# How the trap-induced threshold shift scales with trap number and step size

Dear colleague,

The threshold shift of your SiGe-channel transistor has two parameters in the model below: the mean number of charged traps $M$ and the mean step per trap $h$. I use the assumed values $M$ = 2 and $h$ = 3 mV, so every number here belongs to the model.

## Premises and distribution

The trap number $N$ is Poisson distributed. Each trap adds a positive, exponentially distributed step, independent of the other steps and of $N$. I count the shift $V$ as positive in the direction of these steps.

With no trap, $V=0$, which has probability $e^{-M}$. With $n\ge1$ traps, $V$ has the gamma density $v^{n-1}e^{-v/h}/[h^n(n-1)!]$. Weighting by the Poisson probabilities gives, for $v>0$,

$$p(v)=e^{-M-v/h}\sum_{n\ge1}\frac{M^n v^{n-1}}{h^n\,n!\,(n-1)!}
=e^{-M-v/h}\sqrt{\frac{M}{hv}}\;I_1\!\left(2\sqrt{\frac{Mv}{h}}\right),$$

because the modified Bessel function has the series $I_1(2\sqrt u)=\sum_{k\ge0}u^{k+1/2}/[k!(k+1)!]$.

For $t<1/h$, one step has $\langle e^{tX}\rangle=1/(1-ht)$. The Poisson average then gives

$$\ln\langle e^{tV}\rangle=M\left[\frac1{1-ht}-1\right]=M\sum_{r\ge1}(ht)^r .$$

The $r$-th cumulant is therefore $r!\,M h^r$. The mean is $Mh$, the variance $2Mh^2$ and the skewness $3/\sqrt{2M}$.

## Dimensional analysis

The density has the dimension of an inverse voltage, and $h$ is the one voltage scale among the parameters. With $x=v/h$,

$$h\,p(v)=g(x;M)=M e^{-M-x}S(x),\qquad S(x)=\sum_{k\ge0}\frac{(Mx)^k}{k!(k+1)!}.$$

Changing $h$ at fixed $M$ stretches the voltage axis. At fixed $v$ and $M$, large $h$ is thus the same limit as small $x$, and small $h$ the same as large $x$.

## Few traps and many traps

**Small $M$, fixed $x$.** Keep two terms of $S$ and divide by the probability $1-e^{-M}$ of a nonzero shift. The density of the nonzero shifts is

$$\frac{p(v)}{1-e^{-M}}=\frac{e^{-x}}{h}\left[1+\frac M2(x-1)+O(M^2)\right].$$

The leading term is the single-trap exponential. The correction moves weight to larger shifts, and the mean nonzero shift becomes $h(1+M/2+\dots)$. For any $M$ this mean is $Mh/(1-e^{-M})$, which is 6.94 mV in our setting. Averaging the nonzero shifts therefore does not return $h$.

**Large $Mx$.** Insert $I_1(z)=e^z(2\pi z)^{-1/2}[1-3/(8z)+O(z^{-2})]$ with $z=2\sqrt{Mx}$:

$$g=\frac{M^{1/4}}{2\sqrt\pi\,x^{3/4}}\,e^{-(\sqrt x-\sqrt M)^2}\left[1-\frac{3}{16\sqrt{Mx}}+O\!\left(\frac1{Mx}\right)\right].$$

**Large $M$ near the mean.** Set $x=M+y\sqrt{2M}$ and hold $y$ fixed. The exponent becomes $-y^2/2+y^3/(2\sqrt{2M})+O(1/M)$. The factor $(x/M)^{-3/4}$ becomes $1-3y/(2\sqrt{2M})+O(1/M)$. Together,

$$\sqrt{2M}\,g=\frac{e^{-y^2/2}}{\sqrt{2\pi}}\left[1+\frac{y^3-3y}{2\sqrt{2M}}+O\!\left(\frac1M\right)\right].$$

The limit is Gaussian, and its leading correction falls as $M^{-1/2}$.

## Small shifts and large shifts

**Small $v$, or large $h$.** Expanding $e^{-x}S(x)$ gives

$$p(v)=\frac{Me^{-M}}h\left[1+\left(\frac M2-1\right)\frac vh+\left(\frac12-\frac M2+\frac{M^2}{12}\right)\frac{v^2}{h^2}+\dots\right].$$

At $M=2$ the linear term vanishes and the quadratic coefficient is $-1/6$. Our density therefore starts flat, at 0.0902 per mV, and bends downward.

**Large $v$, or small $h$.** The large-$Mx$ form applies at fixed $M$. At $v$ = 30 mV its leading term is 1.05 times the full density; with the correction the ratio is 1.00.

The logarithmic slope matters if you fit the tail with a straight line on a logarithmic axis. Differentiation gives

$$-h\frac{d\ln p}{dv}=1-\sqrt{\frac Mx}\,\frac{I_2(2\sqrt{Mx})}{I_1(2\sqrt{Mx})}
=1-\sqrt{\frac Mx}+\frac3{4x}+\dots$$

Since $I_2/I_1>0$, a falling tail has a local decay length greater than $h$. At 30 mV that length is 4.80 mV, against the true step mean of 3 mV. It tends to $h$ as $v\to\infty$.

## Where the crossovers lie

**In trap number.** Three criteria mark the passage from rare steps to a bell-shaped distribution:

- The zero-shift probability equals one half at $M=\ln2$, or 0.693.
- The standard deviation equals the mean at $M=2$, because their ratio is $\sqrt{2/M}$.
- The skewness equals one at $M=9/2$.

The shape of the continuous part also changes at $M=2$. Term by term, $S'/S$ is the average of $M/(k+2)$ with weights $(Mx)^k/[k!(k+1)!]$. Raising $x$ shifts weight to larger $k$, so $S'/S$ falls from $M/2$ towards zero. The slope of $\ln g$ is $S'/S-1$. For $M\le2$ the density thus decreases for all $v>0$; for $M>2$ it has one interior maximum.

Setting the derivative of the small-$v$ expansion to zero places this maximum at $v\approx\tfrac32h(M-2)$ for $M$ just above 2. For large $M$, setting the logarithmic slope to zero with $x=M+\delta$ gives $\delta=-3/2$, hence $v\approx h(M-\tfrac32)$. Your setting sits at the point where the maximum leaves the origin.

**In shift.** At a given $v$, the ratio of the $(n+1)$-trap term to the $n$-trap term is $Mv/[hn(n+1)]$. The more probable trap number therefore changes from $n$ to $n+1$ at

$$v_n=n(n+1)\frac hM .$$

For our values the first three changes lie at 3, 9 and 18 mV. A shift below the first value most probably comes from one trap.

## Numbers, and scaling with gate area

Now add two premises: the trap density per area is fixed, and $h$ is inversely proportional to gate area $A$. Then $M\propto A$, the mean $Mh$ is independent of area, and the standard deviation $h\sqrt{2M}$ scales as $A^{-1/2}$. The middle column is our setting.

| Quantity | Half area | Setting | Double area |
|---|---|---|---|
| $M$ | 1 | 2 | 4 |
| $h$ (mV) | 6 | 3 | 1.50 |
| Mean (mV) | 6 | 6 | 6 |
| Standard deviation (mV) | 8.49 | 6 | 4.24 |
| Probability of zero shift | 0.368 | 0.135 | 0.0183 |
| Skewness | 2.12 | 1.50 | 1.06 |
| Probability of $V$ > 30 mV | 0.0233 | 0.00417 | 1.52 × 10⁻⁴ |

The last row integrates $p(v)$ above the stated limit. A Gaussian with the mean and standard deviation of our setting would give 3.17 × 10⁻⁵, too small by a factor of 132. Matching two moments thus does not fix the failure probability at this limit.

Halving the area from our setting raises that probability, but the trend must reverse for small enough devices. Exceeding a positive limit requires at least one trap, so

$$P(V>v)\le1-e^{-M}\to0\qquad(A\to0).$$

At fixed trap density, shrinking the gate first exposes the large steps and finally leaves most devices without a trap.

The plot below shows $P(V>v)$ at $v$ = 30 mV and its bound $1-e^{-M}$ against the gate area relative to our setting, where $M$ = 2 and $h$ = 3 mV; the trap density and the product $hA$ are held fixed. As the area shrinks from our setting, the probability rises to a maximum, then falls and approaches the bound.

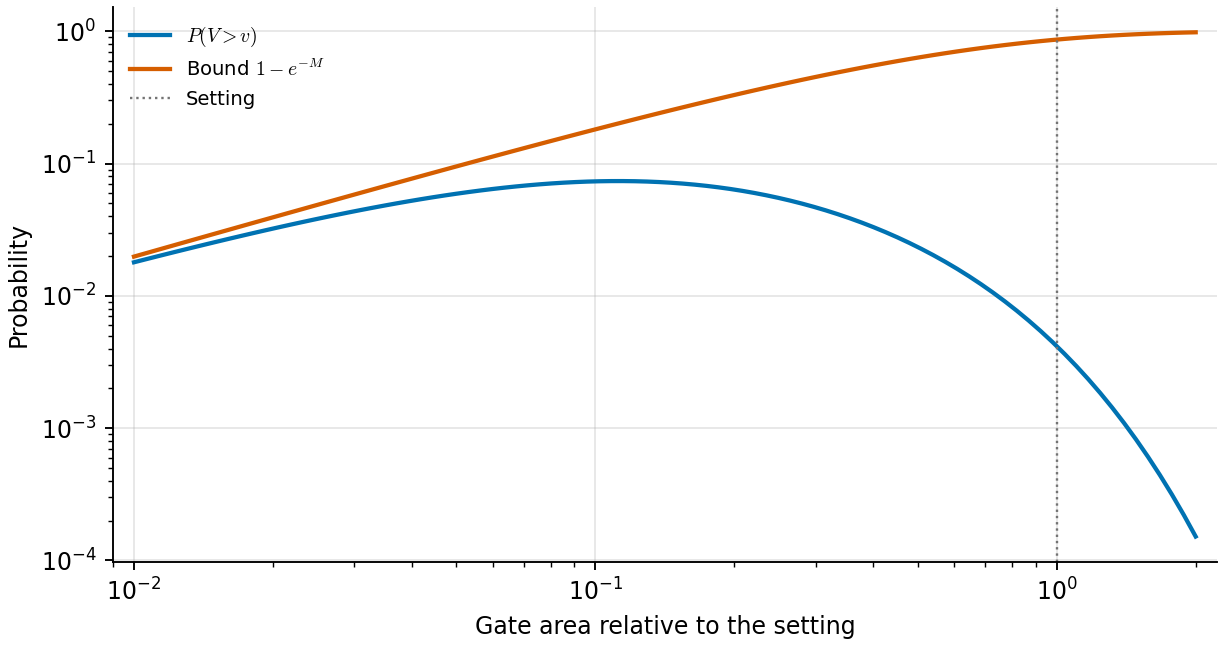

